# Filling, bandwidth and exchange from the two scales of a Kondo lattice

## The model and the data

A Kondo lattice is a conduction band coupled by antiferromagnetic exchange to one localized spin on each lattice site. Here it serves as a model of a lightly doped semiconductor with a periodic array of magnetic moments. The band is that of a Bethe lattice with infinite coordination, whose density of states is a semicircle of half-width $D$:

$$\rho(\epsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\epsilon^2}.$$

The two spin directions are generalized to $N$ flavours, and $\rho$ is counted per site and flavour. Each site holds $Nn_c/2$ conduction electrons on average, with $0<n_c<1$, so that $n_c$ is the number of electrons per site for $N=2$. The uncoupled band has Fermi energy $\epsilon_F$ and density of states $\rho_F=\rho(\epsilon_F)$.

An exchange coupling $J>0$ produces two scales, both defined below. The Kondo temperature $T_K$ is the temperature at which the mean-field equations admit an infinitesimal mixing between spins and band. The coherence scale $T^*$ fixes the density of quasiparticle states at zero temperature.

The following data were made for the exercise and are rounded. They stand for the output of a mean-field calculation on two samples that share $D$ and $n_c$ but differ in $J$.

| Sample | $T_K$ (K) | $T^*$ (K) |
|---|---|---|
| A | 0.0246 | 0.00940 |
| B | 0.200 | 0.0746 |

The common band has $\rho_F$ = 0.114 eV⁻¹. Each of the five readings is assigned an independent relative standard error $\sigma$ = 3 %. A coarse carrier count adds the bound $n_c$ < 0.05. The unknowns are $n_c$, $D$, $J_A$ and $J_B$.

The data also test a hypothesis. About $\rho_Fk_BT_K$ band states per site and flavour lie within $k_BT_K$ of the Fermi level, whereas every site carries a spin to be screened. This shortage is the exhaustion problem. The Nozières estimate takes the coherence scale to be $T_K$ reduced by that fraction:

$$k_BT_{\rm coh}\sim\rho_F(k_BT_K)^2. \tag{1}$$

## Mean-field equations

Represent each spin by fermions $f_{ia}$, with site index $i$, flavour index $a$ and $N/2$ fermions per site. With $k$ labelling the band states,

$$H=\sum_{ka}\epsilon_k c^\dagger_{ka}c_{ka}+\frac JN\sum_{iab}f^\dagger_{ia}f_{ib}\,c^\dagger_{ib}c_{ia}.$$

For $N=2$ the second term is $J\,\mathbf S_i\cdot\mathbf s_i$ on each site plus a uniform potential, where $\mathbf S_i$ is the localized spin and $\mathbf s_i$ the conduction spin. For general $N$ it equals $-(J/N)\sum_iB_i^\dagger B_i$ plus a constant, with $B_i=\sum_ac^\dagger_{ia}f_{ia}$.

We take the limit of large $N$ and a spatially uniform mean field. The hybridization $r=-(J/N)\langle B_i\rangle$ is chosen real and positive, and a level $\epsilon_f$ is adjusted to keep the $f$ states half filled. Each band state of energy $\epsilon$ then mixes with one $f$ state through the matrix element $r$, giving

$$E_\pm=\frac{\epsilon+\epsilon_f\pm W}{2},\qquad W=\sqrt{(\epsilon-\epsilon_f)^2+4r^2}.$$

In these two states $\langle c^\dagger f\rangle=\pm r/W$. Inserting this into the definition of $r$ gives, for $r\neq0$,

$$\frac1J=\int d\epsilon\,\rho(\epsilon)\,\frac{n_F(E_-)-n_F(E_+)}{W}, \tag{2}$$

where $n_F$ is the Fermi function at chemical potential $\mu$.

**The Kondo temperature** is the temperature at which (2) holds with $r\to0$. Half filling of the $f$ level then requires $\epsilon_f=\mu$, so

$$\frac1J=\frac12\int_{-D}^{D}d\epsilon\,\rho(\epsilon)\,\frac{\tanh[(\epsilon-\mu)/2k_BT_K]}{\epsilon-\mu}. \tag{3}$$

**At zero temperature** the lower band holds all $(n_c+1)/2$ fermions per site and flavour. It is filled up to the bare energy $\epsilon_L$ defined by $\int_{-D}^{\epsilon_L}\rho\,d\epsilon=(n_c+1)/2$. Equation (2) and the count of conduction electrons become

$$\frac1J=\int_{-D}^{\epsilon_L}\frac{\rho\,d\epsilon}{W},\qquad \frac{n_c}{2}=\int_{-D}^{\epsilon_L}\frac{\rho\,d\epsilon}{2}\left(1-\frac{\epsilon-\epsilon_f}{W}\right). \tag{4}$$

We define the coherence scale by $k_BT^*=r^2/D$, with $r$ taken at zero temperature. To see its meaning, write $\Delta=\epsilon_L-\epsilon_F$. The quasiparticle density of states at the Fermi level is $\rho\,d\epsilon/dE_-$, or

$$\rho^*=\rho(\epsilon_L)\left[1+\frac{(\epsilon_L-\mu)^2}{r^2}\right]\;\to\;\frac{\rho(\epsilon_L)\,\Delta^2}{D\,k_BT^*}\quad(r\to0).$$

A small $T^*$ therefore means a large density of states, that is, heavy quasiparticles.

## Weak coupling: one exponential for both scales

We now take $J\to0$ at fixed $n_c$, so that $k_BT_K$ and $r$ are small against both $D+\epsilon_F$ and $\Delta$. In (3), $\mu$ tends to $\epsilon_F$. In the second equation of (4), the bracket becomes a step at $\epsilon_f$, so $\epsilon_f$ tends to $\epsilon_F$ too.

Both kernels act as $1/|\epsilon-\epsilon_F|$ with a short-range cutoff. For large $\Lambda$,

$$\int_0^\Lambda\frac{\tanh(\omega/2k_BT_K)}{\omega}\,d\omega\to\ln\frac{\Lambda}{\eta_K},\qquad \int_0^\Lambda\frac{d\omega}{\sqrt{\omega^2+4r^2}}\to\ln\frac{\Lambda}{r},$$

where $\eta_K=\pi k_BT_K/(2e^C)$ and $C$ = 0.577 is Euler's constant.

Let $L(\epsilon_u,\eta)$ be the integral of $\rho/|\epsilon-\epsilon_F|$ from $-D$ to $\epsilon_u$, with the interval $|\epsilon-\epsilon_F|<\eta$ removed. Splitting $\rho$ into $\rho_F$ and a remainder gives, for small $\eta$,

$$\frac{L}{\rho_F}=\ln\frac{(D+\epsilon_F)(\epsilon_u-\epsilon_F)}{\eta^2}+\Phi(\epsilon_u),\qquad \Phi(\epsilon_u)=\int_{-D}^{\epsilon_u}\frac{\rho(\epsilon)-\rho_F}{\rho_F\,|\epsilon-\epsilon_F|}\,d\epsilon .$$

Equation (3) reads $1/J=L(D,\eta_K)/2$, and the first equation of (4) reads $1/J=L(\epsilon_L,r)$. With $g=1/(J\rho_F)$ their solutions are

$$k_BT_K=\frac{2e^C}{\pi}\sqrt{D^2-\epsilon_F^2}\;e^{\Phi(D)/2}\,e^{-g},\qquad k_BT^*=(D+\epsilon_F)\frac{\Delta}{D}\,e^{\Phi(\epsilon_L)}\,e^{-g}.$$

The factor $1/2$ in (3) makes $T_K$ carry the same exponential as $r^2$. The coupling cancels from the ratio:

$$R\equiv\frac{T^*}{T_K}=P\,e^{\Phi(\epsilon_L)-\Phi(D)/2},\qquad P=\frac{\pi}{2e^C}\sqrt{\frac{D+\epsilon_F}{D-\epsilon_F}}\;\frac{\Delta}{D}. \tag{5}$$

At fixed band and filling, $T^*$ is thus proportional to $T_K$. Estimate (1) instead gives a ratio proportional to $e^{-g}$.

**Flat band.** The derivation holds for any band on $[-D,D]$ that is smooth and nonzero at $\epsilon_F$. For $\rho=1/(2D)$ we have $\Phi=0$, $\epsilon_F=D(n_c-1)$ and $\Delta=D$, so

$$k_BT_K=\frac{2e^C}{\pi}D\sqrt{n_c(2-n_c)}\,e^{-g},\qquad k_BT^*=Dn_c\,e^{-g},$$

$$R_{\rm flat}=\frac{\pi}{2e^C}\sqrt{\frac{n_c}{2-n_c}}. \tag{6}$$

The numerical coefficient is 0.882.

## The semicircular band

Put $\epsilon=-D\cos\varphi$, and let $\theta$ and $\theta_L$ be the angles of $\epsilon_F$ and $\epsilon_L$. Then

$$\rho_F=\frac{2\sin\theta}{\pi D},\qquad \pi n_c=2\theta-\sin2\theta,\qquad \pi(n_c+1)=2\theta_L-\sin2\theta_L. \tag{7}$$

Differentiation confirms that $\rho\,d\epsilon/(\epsilon-\epsilon_F)=\rho_F\,dG$, with

$$G(\varphi)=\ln\left|\frac{\sin[(\varphi-\theta)/2]}{\sin[(\varphi+\theta)/2]}\right|+\frac{\varphi\cos\theta+\sin\varphi}{\sin\theta}.$$

At the band edges $G(0)=0$ and $G(\pi)=\pi\cot\theta$. At both ends of the removed interval $G$ tends to $G_\eta=\ln[\eta/(2D\sin^2\theta)]+\theta\cot\theta+1$. Hence $L=\rho_F[G(\varphi_u)-2G_\eta]$, where $\varphi_u$ is the angle of $\epsilon_u$, and

$$k_BT_K=\frac{4e^C}{\pi}D\sin^2\theta\,\exp\left[\left(\frac\pi2-\theta\right)\cot\theta-1-g\right], \tag{8}$$

$$k_BT^*=4D\sin^4\theta\,\exp\left[G(\theta_L)-2\theta\cot\theta-2-g\right]. \tag{9}$$

Their ratio is a function of the filling alone:

$$R=\pi e^{-C}\sin^2\theta\,\exp\left[G(\theta_L)-\left(\theta+\frac\pi2\right)\cot\theta-1\right]. \tag{10}$$

Near the band edge, (7) gives $\theta\simeq(3\pi n_c/4)^{1/3}$ and $\theta_L=\pi/2+O(\theta^3)$, so

$$P\simeq\frac{\pi}{4e^C}\,\theta\propto n_c^{1/3},\qquad R\simeq\pi e^{-C-2}\,\theta^2e^{1/\theta}.$$

The prefactor $P$ falls as $n_c^{1/3}$, but the band-shape factor in (5) grows faster and makes $R$ rise again at low filling. In this law the limit $J\to0$ is taken first, so that $r$ stays small against $D+\epsilon_F\simeq D\theta^2/2$.

| $n_c$ | $R_{\rm flat}$ | $P$, semicircle | $R$, semicircle |
|---|---|---|---|
| 0.003 | 0.0342 | 0.0837 | 1.38 |
| 0.01 | 0.0625 | 0.124 | 0.514 |
| 0.1 | 0.202 | 0.256 | 0.308 |
| 0.5 | 0.509 | 0.464 | 0.430 |

The ratio (10) passes through a minimum of 0.306 at $n_c$ = 0.080.

## Inverting the data

**Step 1: test the exhaustion estimate.** Write $T^*\propto T_K^{\,p}$ at fixed band and filling. Equation (5) predicts $p=1$ and estimate (1) predicts $p=2$. The data give

$$p=\frac{\ln(T^*_B/T^*_A)}{\ln(T_{K,B}/T_{K,A})},$$

which is 0.988. For sample B, estimate (1) with unit coefficient gives 3.9 × 10⁻⁷ K, against the reading of 0.0746 K.

**Step 2: find the filling.** The two samples have ratios 0.382 and 0.373, with geometric mean $\bar R$ = 0.378. Solving $R(\theta)=\bar R$ with (7) and (10) gives a root on each side of the minimum, at $n_c$ = 0.0202 and $n_c$ = 0.345. Both fit the five readings equally well, because $D$ and the couplings can be adjusted to either. The carrier bound excludes the second, leaving $\theta$ = 0.365 rad. The flat-band formula (6) would return $n_c$ = 0.31, which violates the bound.

The plot below shows the weak-coupling ratio (10) against the filling, together with its prefactor $P$ and the flat-band ratio (6); none of them depends on $D$ or $J$. While $P$ and $R_{\rm flat}$ rise steadily with $n_c$, the ratio for the semicircle passes through its minimum of 0.306 and therefore meets the level $\bar R$ = 0.378 twice. Only the crossing at $n_c$ = 0.0202 lies below the carrier bound of 0.05.

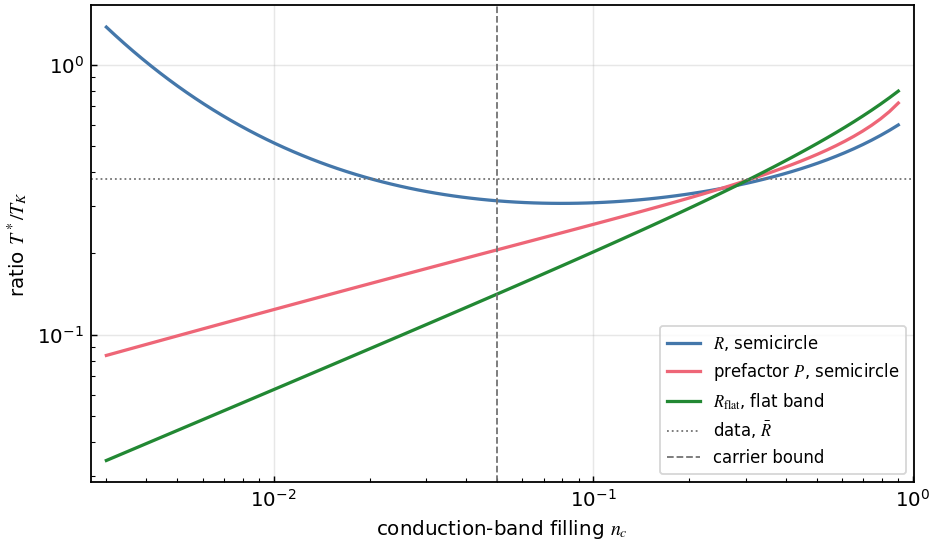

**Step 3: find the bandwidth.** From (7), $D=2\sin\theta/(\pi\rho_F)$, which is 2.00 eV.

**Step 4: find the couplings.** Solving (8) for $g$ gives $g_A$ = 14.7 and $g_B$ = 12.6. Then $J=1/(g\rho_F)$ gives $J_A$ = 0.598 eV and $J_B$ = 0.698 eV.

## How the errors carry through

Let $x_{KA}$, $x_{KB}$, $x_{*A}$, $x_{*B}$ and $x_\rho$ be the errors in the logarithms of the five readings. They are independent, each has variance $\sigma^2$, and we work to first order in them.

**Exponent.** Differentiating the formula for $p$ gives

$$\delta p=\frac{x_{*B}-x_{*A}-p\,(x_{KB}-x_{KA})}{\ln(T_{K,B}/T_{K,A})},\qquad \sigma_p=\frac{\sigma\sqrt{2(1+p^2)}}{\ln(T_{K,B}/T_{K,A})}.$$

Here $\sigma_p$ = 0.028. The data agree with $p=1$ within one standard error and lie 36 standard errors below $p=2$.

**Filling.** The error of $\ln\bar R$ is $(x_{*A}+x_{*B}-x_{KA}-x_{KB})/2$, with variance $\sigma^2$. It shifts the angle by $\delta\theta=\delta\ln\bar R/S$, where $S=d\ln R/d\theta$. Equation (7) gives $d\theta_L/d\theta=\sin^2\theta/\sin^2\theta_L$, and differentiating (10) yields

$$S=\cot\theta-\cot\frac{\theta+\theta_L}{2}-\frac{\theta_L-\theta-\pi/2+\sin\theta_L\cos\theta}{\sin^2\theta}.$$

Since $dn_c/d\theta=(4/\pi)\sin^2\theta$,

$$\frac{\sigma_n}{n_c}=\frac{4\sin^2\theta}{\pi n_c|S|}\,\sigma .$$

At the solution $S$ = −2.64, and the relative error of a reading is amplified by a factor of 3.1. This factor diverges at the minimum of $R$, where $S=0$.

**Bandwidth.** From (7), $\delta\ln D=\cot\theta\,\delta\theta-x_\rho$. The two terms are independent, so

$$\frac{\sigma_D}{D}=\sigma\sqrt{1+\frac{\cot^2\theta}{S^2}}.$$

**Couplings.** Eliminating $D$ from (8) with (7) and differentiating gives

$$\delta g_A=K\,\delta\theta-x_\rho-x_{KA},\qquad K=2\cot\theta-\frac{\pi/2-\theta}{\sin^2\theta}.$$

The reading $T_{K,A}$ enters both directly and through $\theta$, so its terms must be added before squaring. With $b=K/(2S)$, here 0.798, the relation $\delta\ln J_A=-x_\rho-\delta g_A/g_A$ becomes

$$\delta\ln J_A=-\left(1-\frac1{g_A}\right)x_\rho+\frac{(1+b)\,x_{KA}+b\,(x_{KB}-x_{*A}-x_{*B})}{g_A},$$

$$\frac{\sigma_{J_A}}{J_A}=\frac{\sigma}{g_A}\sqrt{(g_A-1)^2+(1+b)^2+3b^2}.$$

Exchanging the labels A and B gives the result for the second sample. Temperature errors are divided by $g$, because the temperatures depend exponentially on $J$. The reading of $\rho_F$ supplies 97 % of the variance of $J_A$.

## Result and check of the premise

| Parameter | Inferred value | Standard error | Relative error (%) |
|---|---|---|---|
| $n_c$ | 0.0202 | 0.0018 | 9.2 |
| $D$ (eV) | 2.00 | 0.08 | 4.2 |
| $J_A$ (eV) | 0.598 | 0.017 | 2.8 |
| $J_B$ (eV) | 0.698 | 0.020 | 2.8 |

The inversion assumed weak coupling. Sample B has the larger hybridization, with $r/(D+\epsilon_F)$ = 0.027 at the inferred parameters. Solving both equations (4) numerically for this sample, without the weak-coupling limit, gives a $T^*$ that is 1.3 % below the value from (9). This shift is smaller than the standard error of one reading.